# The Kohn–Sham system from the effective action

**Conventions.** A source $J$ with finitely many real components $J(p)$ couples linearly to a density, and $\lambda$ multiplies the interaction. Both enter a generating function $E(J,\lambda)$, which is the ground-state energy for fermions and $-\ln Z$ for an integral $Z$. A dot between vectors sums over $p$, and a prime is the gradient with respect to $J$. The density is $\rho=E'$.

**Premises.** $E$ is smooth in $J$ and $\lambda$, and the matrix $E''$ is negative definite. Sources that couple to a conserved particle number, such as a constant $J$ for fermions, leave the density unchanged and are factored out before $E''$ is inverted. Series in $\lambda$ are Taylor expansions at $\lambda=0$, used to finite order.

## 1. Beside "eliminate the source"

**Problem.** Let $J(\rho,\lambda)$ solve $E'(J,\lambda)=\rho$, and define the effective action $\Gamma(\rho,\lambda)=E(J,\lambda)-J\cdot\rho$. Find its derivatives and the condition that selects the system without a source.

**Solution.** Since $E''$ is invertible, the implicit function theorem makes $J(\rho,\lambda)$ smooth near any attained density. In

$$d\Gamma=(E'-\rho)\cdot dJ-J\cdot d\rho+\partial_\lambda E\,d\lambda$$

the first term vanishes. Differentiating $E'=\rho$ also gives $\partial J/\partial\rho=(E'')^{-1}$. Hence

$$\frac{\partial\Gamma}{\partial\rho}=-J,\qquad \left.\frac{\partial\Gamma}{\partial\lambda}\right|_\rho=\left.\frac{\partial E}{\partial\lambda}\right|_J,\qquad \frac{\partial^2\Gamma}{\partial\rho^2}=-(E'')^{-1}.\tag{1}$$

The last matrix is positive definite. The density at $J=0$ is therefore a minimum of $\Gamma$, and there $\Gamma=E(0,\lambda)$. At fixed $\rho$, the source $J(\rho,\lambda)$ maximises $E-J\cdot\rho$, because the gradient of this expression vanishes and its Hessian is $E''$.

## 2. Beside "expand at fixed density"

**Problem.** Given $E=E_0+\lambda E_1+\lambda^2E_2+\dots$, find $\Gamma=\Gamma_0+\lambda\Gamma_1+\lambda^2\Gamma_2+\dots$ and the source that keeps the density fixed.

**Solution.** The density is the independent variable and has no expansion, so the source must have one: $J=J_0+\lambda J_1+\lambda^2J_2+\dots$. Insert it into $E'=\rho$ and expand about $J_0$. From here on every $E_k$ and its derivatives are taken at $J_0$, and $\chi=E_0''$. The first three orders read

$$E_0'=\rho,\qquad \chi J_1+E_1'=0,\qquad \chi J_2+\tfrac12E_0'''J_1J_1+E_1''J_1+E_2'=0.\tag{2}$$

The first equation is nonlinear and defines $J_0(\rho)$. The other two are linear in their unknowns and require the same inverse, $\chi^{-1}$.

Now expand $E-J\cdot\rho$. The terms $J_k\cdot(E_0'-\rho)$ with $k\ge1$ vanish by (2). This removes $J_1$ from first order and $J_2$ from second order:

$$\Gamma_0=E_0-J_0\cdot\rho,\qquad \Gamma_1=E_1,\tag{3}$$

$$\Gamma_2=E_2+J_1\cdot E_1'+\tfrac12J_1\cdot\chi J_1=E_2-\tfrac12J_1\cdot\chi J_1.\tag{4}$$

The last step uses $E_1'=-\chi J_1$. Since $\chi$ is negative definite, $\Gamma_2\ge E_2$. Finally, (1) holds for each $\lambda$, and so it holds order by order:

$$J_k=-\frac{\partial\Gamma_k}{\partial\rho}.\tag{5}$$

## 3. Beside "order zero is the Kohn–Sham system"

**Problem.** Let $N$ fermions occupy a finite set of points $p$, a label that includes any spin, with

$$H=\sum_{pq}h(p,q)\,c_p^\dagger c_q+\sum_pJ(p)\,n_p+\lambda W,\qquad W=\tfrac12\sum_{pq}w(p,q)\,n_pn_q,$$

where $n_p=c_p^\dagger c_p$. The real symmetric matrix $h$ holds the kinetic term and the external potential $v$. The interaction $w$ is real and symmetric, with $w(p,p)=0$. Interpret $J_0$ and $\Gamma_0$, assuming a gap between the occupied and the empty levels of $h+J_0$.

**Solution.** At $\lambda=0$ the ground state is a determinant $\Phi$ of real orthonormal orbitals. Write $i,j$ for occupied and $a,b$ for empty ones. The first equation of (2) becomes

$$(h+J_0)\varphi_n=\varepsilon_n\varphi_n,\qquad \rho(p)=\sum_i\varphi_i(p)^2.\tag{6}$$

These are noninteracting particles with the prescribed density: the Kohn–Sham system. By (3),

$$\Gamma_0=\sum_i\varepsilon_i-J_0\cdot\rho=T_s+v\cdot\rho,$$

where $T_s$ is the kinetic energy of $\Phi$.

Mark which source is switched off at the end. It is the sum $J$, and its first term $J_0$ has to balance the rest. With (5), the condition $J=0$ reads

$$J_0=\lambda\frac{\partial\Gamma_1}{\partial\rho}+\lambda^2\frac{\partial\Gamma_2}{\partial\rho}+\dots\tag{7}$$

Equations (6) and (7) are the self-consistent Kohn–Sham equations, with the potential $v+J_0$.

## 4. Beside "by the chain rule"

**Problem.** Find how the density matrix $\gamma(p,q)=\sum_i\varphi_i(p)\varphi_i(q)$ responds to a change $\delta J$ of $J_0$, and obtain $\chi$.

**Solution.** Rotations among the occupied orbitals leave $\gamma$ unchanged. First-order perturbation theory for the admixture of empty orbitals gives

$$\delta\gamma(p,q)=\sum_{ia}\frac{\langle a|\delta J|i\rangle}{\varepsilon_i-\varepsilon_a}\left[\varphi_i(p)\varphi_a(q)+\varphi_a(p)\varphi_i(q)\right].$$

For real symmetric matrices $A$ and $B$, define the bracket

$$(A,B)=\sum_{ia}\frac{\langle i|A|a\rangle\langle a|B|i\rangle}{\varepsilon_i-\varepsilon_a}.\tag{8}$$

It is symmetric and bilinear, and $(A,A)\le0$ because each denominator is negative. A local potential $y(p)$ enters it as a diagonal matrix. The two terms of $\delta\gamma$ contribute equally to a trace, so

$$\operatorname{tr}(A\,\delta\gamma)=2(A,\delta J),\qquad y\cdot\chi\,\delta J=2(y,\delta J).\tag{9}$$

The second relation is the first with $A=y$, since the diagonal of $\delta\gamma$ is $\delta\rho=\chi\,\delta J$.

## 5. Beside "first order is Hartree plus exchange"

**Problem.** Evaluate $\Gamma_1$ and $J_1$. Relate the local exchange potential to the nonlocal exchange operator.

**Solution.** By (3), $\Gamma_1=\langle\Phi|W|\Phi\rangle$. Wick's theorem gives

$$\Gamma_1=\tfrac12\sum_{pq}w(p,q)\rho(p)\rho(q)-\tfrac12\sum_{pq}w(p,q)\gamma(p,q)^2=E_H+E_x.\tag{10}$$

Here $E_H$ is the Hartree energy and $E_x$ is the Fock exchange energy of the Kohn–Sham orbitals. It is a function of $\rho$ through the chain $\rho\to J_0\to\gamma$.

Keep three objects apart:

- the Hartree potential, $v_H(p)=\sum_qw(p,q)\rho(q)$;
- the nonlocal exchange operator, $K(p,q)=-w(p,q)\gamma(p,q)$;
- the local exchange potential, $v_x=\partial E_x/\partial\rho$.

Equation (5) gives $J_1=-v_H-v_x$. Varying (10) and using (9), with $u=v_H+K$, gives

$$\delta E_1=\operatorname{tr}(u\,\delta\gamma)=2(u,\delta J).\tag{11}$$

The second equation of (2), dotted with any local $y$, thus says $(u+J_1,y)=0$. The Hartree potential cancels in $u+J_1=K-v_x$, which leaves

$$(K-v_x,\,y)=0\quad\text{for every local }y.\tag{12}$$

This is the optimised-effective-potential equation for exchange. It is also the normal equation of a least-squares problem: $v_x$ is the local potential $y$ that minimises $-(K-y,K-y)$. Thus $v_x$ fits the occupied–empty elements of $K$, with weights $1/(\varepsilon_a-\varepsilon_i)$.

## 6. Beside "second order is the Görling–Levy energy"

**Problem.** Evaluate (4) for the fermions and combine its terms into a square.

**Solution.** The two-body operator $W$ connects $\Phi$ to singly and doubly excited determinants. Define

$$\langle ij\Vert ab\rangle=\sum_{pq}w(p,q)\,\varphi_i(p)\varphi_j(q)\left[\varphi_a(p)\varphi_b(q)-\varphi_b(p)\varphi_a(q)\right].$$

By the Slater–Condon rules this is the matrix element to a double excitation. The element to a single excitation is $\sum_j\langle ij\Vert aj\rangle=\langle i|u|a\rangle$. Rayleigh–Schrödinger theory at the fixed source $J_0$ gives

$$E_2=D+(u,u),\qquad D=\frac14\sum_{ijab}\frac{|\langle ij\Vert ab\rangle|^2}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}.\tag{13}$$

The factor $1/4$ compensates for counting each pair $ij$ and each pair $ab$ twice.

By (9), the correction in (4) is $-\tfrac12J_1\cdot\chi J_1=-(J_1,J_1)$. So far $\Gamma_2-D=(u,u)-(J_1,J_1)$ is a difference of squares. The missing step is that $J_1$ is itself local and may serve as $y$ in (12). This gives $(u,J_1)=-(J_1,J_1)$, and therefore

$$(u+J_1,u+J_1)=(u,u)-2(J_1,J_1)+(J_1,J_1)=(u,u)-(J_1,J_1).$$

With $u+J_1=K-v_x$ the result is

$$\boxed{\Gamma_2=D+\sum_{ia}\frac{|\langle i|v_x-K|a\rangle|^2}{\varepsilon_i-\varepsilon_a}.}\tag{14}$$

This is the second-order Görling–Levy energy. Both terms are nonpositive, so $E_2\le\Gamma_2\le D\le0$. The second term, the singles term $S$, is minus the residual of the fit in Problem 5. It vanishes if and only if a local potential reproduces every element $\langle i|K|a\rangle$.

## 7. Beside the singles term: it can be nonzero

**Problem.** Put two spinless fermions on an open chain of four sites. As assumed parameters of this model, take $h=-1$ and $w=1$ between neighbours, with all other elements zero. Prescribe the density that belongs to the source $J_0=j_0P$, with $P=\operatorname{diag}(1,0,0,1)$ and the assumed strength $j_0$ = 1. Find $S$ and $D$ in units of the hopping.

**Solution.** The levels of $h+J_0$ are $-\sqrt2,\,0,\,\sqrt2,\,2$. With $\theta=\pi/8$ the orbitals are

$$\varphi_1=\tfrac1{\sqrt2}(\sin\theta,\cos\theta,\cos\theta,\sin\theta),\qquad \varphi_2=\tfrac12(1,1,-1,-1),$$

$$\varphi_3=\tfrac1{\sqrt2}(\cos\theta,-\sin\theta,-\sin\theta,\cos\theta),\qquad \varphi_4=\tfrac12(1,-1,1,-1).$$

The first two are occupied, so $K(1,2)=K(3,4)=-(2+\sqrt2)/8$ and $K(2,3)=-\sqrt2/8$. Reflection symmetry makes $v_x=\xi P$ up to a constant and leaves the excitations $1\to3$ and $2\to4$, for which

$$\langle1|K|3\rangle=-\frac{1+2\sqrt2}{16},\quad \langle2|K|4\rangle=-\frac{\sqrt2}{16},\quad \langle1|P|3\rangle=\frac{\sqrt2}{4},\quad \langle2|P|4\rangle=\frac12.$$

One number $\xi$ has to fit two elements. Equation (12) gives $\xi=(K,P)/(P,P)$, which is −0.307, and the misfit leaves $S$ = −0.00816. The one double excitation has $\langle12\Vert34\rangle=1/4$ and the denominator $-2-2\sqrt2$, so $D$ = −0.0129. Their sum is $\Gamma_2$ = −0.0211.

For a check without orbitals, diagonalise $H$ in its six two-particle states and maximise $E-J\cdot\rho$ over sources proportional to $P$. With a step $\eta$ = 0.01 in the coupling, the difference quotient $[\Gamma(\eta)+\Gamma(-\eta)-2\Gamma(0)]/(2\eta^2)$ is −0.0211.

## 8. The same steps for the quartic integral

**Problem.** For $m>0$ and $\lambda\ge0$ let

$$Z(J,\lambda)=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\,e^{-(m+J)x^2-\lambda x^4},\qquad E=-\ln Z.$$

Carry out the inversion through second order.

**Solution.** Angle brackets now denote averages with the normalised integrand as weight. The density is $\rho=E'=\langle x^2\rangle$, and $E''=-\operatorname{Var}(x^2)<0$. For $m+J>0$ all moments are finite down to $\lambda=0$, so the premises hold with one-sided derivatives there.

At $\lambda=0$ the weight is a Gaussian of variance $s=1/[2(m+J)]$, with $\langle x^{2n}\rangle=(2n-1)!!\,s^n$. The cumulant expansion gives

$$E_0=-\tfrac12\ln s,\qquad E_1=\langle x^4\rangle=3s^2,\qquad E_2=-\tfrac12\operatorname{Var}(x^4)=-48s^4.$$

Since $s'=-2s^2$, the derivatives needed in (2) are

$$E_0'=s,\quad \chi=-2s^2,\quad E_0'''=8s^3,\quad E_1'=-12s^3,\quad E_1''=72s^4,\quad E_2'=384s^5.$$

Order zero sets $s=\rho$: the Kohn–Sham system is the Gaussian with the prescribed second moment. The three equations (2) yield

$$J_0=\frac1{2\rho}-m,\qquad J_1=-6\rho,\qquad J_2=48\rho^3.$$

Equation (4) gives $\Gamma_2=-48\rho^4+36\rho^4$, and with (3)

$$\boxed{\Gamma=m\rho-\tfrac12-\tfrac12\ln\rho+3\lambda\rho^2-12\lambda^2\rho^4+O(\lambda^3).}\tag{15}$$

Differentiating (15) returns all three $J_k$, as (5) requires. In $\langle x^2\cdot x^2\rangle$, pairing each factor $x^2$ with itself gives the Hartree part $\rho^2$ of $\Gamma_1$. The two crossed pairings give the exchange part $2\rho^2$.

## 9. Beside the step from 48 to 12

**Problem.** Split the second-order term of the integral into doubles and singles, and find what the inversion removes.

**Solution.** In the Kohn–Sham Gaussian, $E_1'=-\operatorname{Cov}(x^2,x^4)$ and $\chi=-\operatorname{Var}(x^2)$. The first form of (4) is then

$$\Gamma_2=-\tfrac12\operatorname{Var}(x^4+J_1x^2).$$

Introduce the Hermite polynomials $Q_2=x^2-\rho$ and $Q_4=x^4-6\rho x^2+3\rho^2$. The Gaussian moments show that they have zero mean, are orthogonal, and have $\langle Q_2^2\rangle=2\rho^2$ and $\langle Q_4^2\rangle=24\rho^4$. Because $x^4=3\rho^2+6\rho\,Q_2+Q_4$,

$$\Gamma_2=-12\rho^4-\rho^2(6\rho+J_1)^2.$$

The first term comes from $Q_4$, where no pair of the four factors is contracted: it is the doubles term. The second comes from $Q_2$, where one pair is contracted to the mean field $6\rho$: it is the singles term.

At fixed source $J_1$ is absent, and the singles term contributes $-36\rho^4$ to $E_2$. At fixed density $J_1=-6\rho$ cancels it. The mean field multiplies $x^2$, the very quantity to which the source couples, so the fit has no residual and $\Gamma_2$ equals the doubles term.

## 10. A check that bypasses the inversion

**Problem.** Derive a differential equation for the interacting part of $\Gamma$, and recover the coefficients of (15) from it.

**Solution.** Substitute $x=\sqrt\rho\,z$. The exponent then depends on $(m+J)\rho$ and on $g=\lambda\rho^2$, and the condition $\langle z^2\rangle=1$ fixes the first as a function of the second. Hence $\Gamma=\Gamma_0+f(g)$ with $f(0)=0$.

Write derivatives of $f$ as subscripts. The second relation of (1) gives $\langle x^4\rangle=\rho^2f_g$, so $-E''=\rho^2(f_g-1)$. Direct differentiation gives

$$\frac{\partial^2\Gamma}{\partial\rho^2}=\frac{1+4gf_g+8g^2f_{gg}}{2\rho^2}.$$

By the third relation of (1) the product of these two expressions is 1:

$$(f_g-1)\left(1+4gf_g+8g^2f_{gg}\right)=2.\tag{16}$$

Insert $f=c_1g+c_2g^2+c_3g^3+\dots$. Order $g^0$ gives $c_1=3$. Order $g$ gives $2c_2+24=0$, so $c_2=-12$, and both agree with (15). Order $g^2$ gives $3c_3+72c_2=0$, so the next term of (15) is $288\lambda^3\rho^6$.

## 11. Switching off the source

**Problem.** Take $m=1/2$. Solve the Kohn–Sham equation of the integral at first and second order for $\lambda$ = 0.01, 0.02 and 0.04. Compare with quadrature and with the plain second-order series at $J=0$.

**Solution.** Equation (7) reads $1/(2\rho)-m=6\lambda\rho-48\lambda^2\rho^3$. Multiplying by $2\rho$ gives

$$\rho+12\lambda\rho^2-96\lambda^2\rho^4=1.\tag{17}$$

The left side is zero at $\rho=0$. For $0<\lambda<1/16$ it exceeds 1 at $\rho=1$, and its slope $1+24\lambda\rho(1-16\lambda\rho^2)$ is positive in between. There is thus one root in this interval, and it is a local minimum of the truncated action. The root has to be chosen in this way, because the truncated action falls without bound as $\rho\to\infty$, whereas the full $\Gamma$ is convex by (1).

At first order, drop the $\lambda^2$ terms from (15) and (17). At either order, the estimate of $E(0,\lambda)$ is the truncated action at its root. The plain series follow from Problem 8 with $s=1$: $\rho\approx1-12\lambda+384\lambda^2$ and $E\approx3\lambda-48\lambda^2$.

The densities are:

| $\lambda$ | Kohn–Sham, first order | Kohn–Sham, second order | Plain series | Quadrature |
|---|---|---|---|---|
| 0.01 | 0.9023 | 0.9077 | 0.9184 | 0.9065 |
| 0.02 | 0.8333 | 0.8474 | 0.9136 | 0.8431 |
| 0.04 | 0.7383 | 0.7696 | 1.1344 | 0.7563 |

The values of $E(0,\lambda)$ are:

| $\lambda$ | Kohn–Sham, first order | Kohn–Sham, second order | Plain series | Quadrature |
|---|---|---|---|---|
| 0.01 | 0.0270 | 0.0262 | 0.0252 | 0.0263 |
| 0.02 | 0.0495 | 0.0471 | 0.0408 | 0.0476 |
| 0.04 | 0.0863 | 0.0801 | 0.0432 | 0.0820 |

At each of the three couplings, and for both quantities, the second-order Kohn–Sham value lies closer to the quadrature than the first-order value does. It also lies closer than the plain series, which is built from the same three functions $E_0$, $E_1$ and $E_2$.

The two Kohn–Sham densities follow the quadrature as $\lambda$ grows, the first-order one from below and the second-order one from above, while the plain series turns upward at $\lambda$ = 0.0156 and leaves the falling curve. The plot shows $\rho=\langle x^2\rangle$ against $\lambda$ for $m=1/2$, with the source switched off.

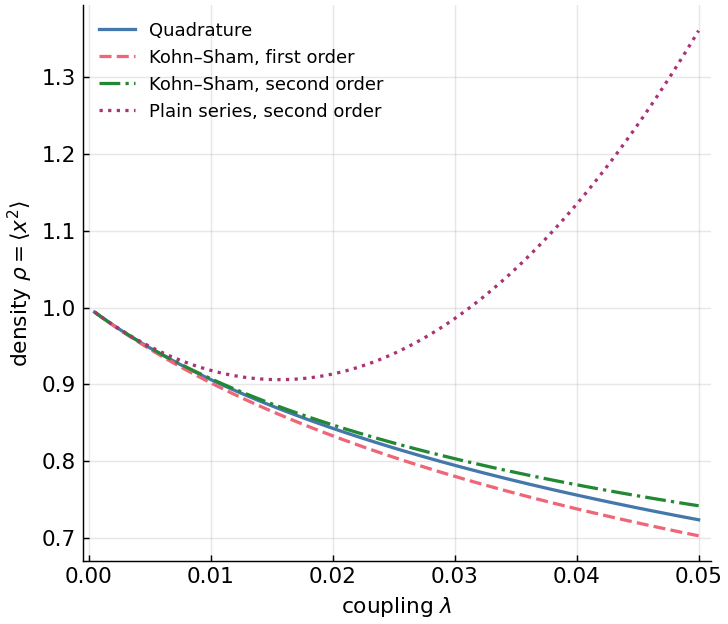

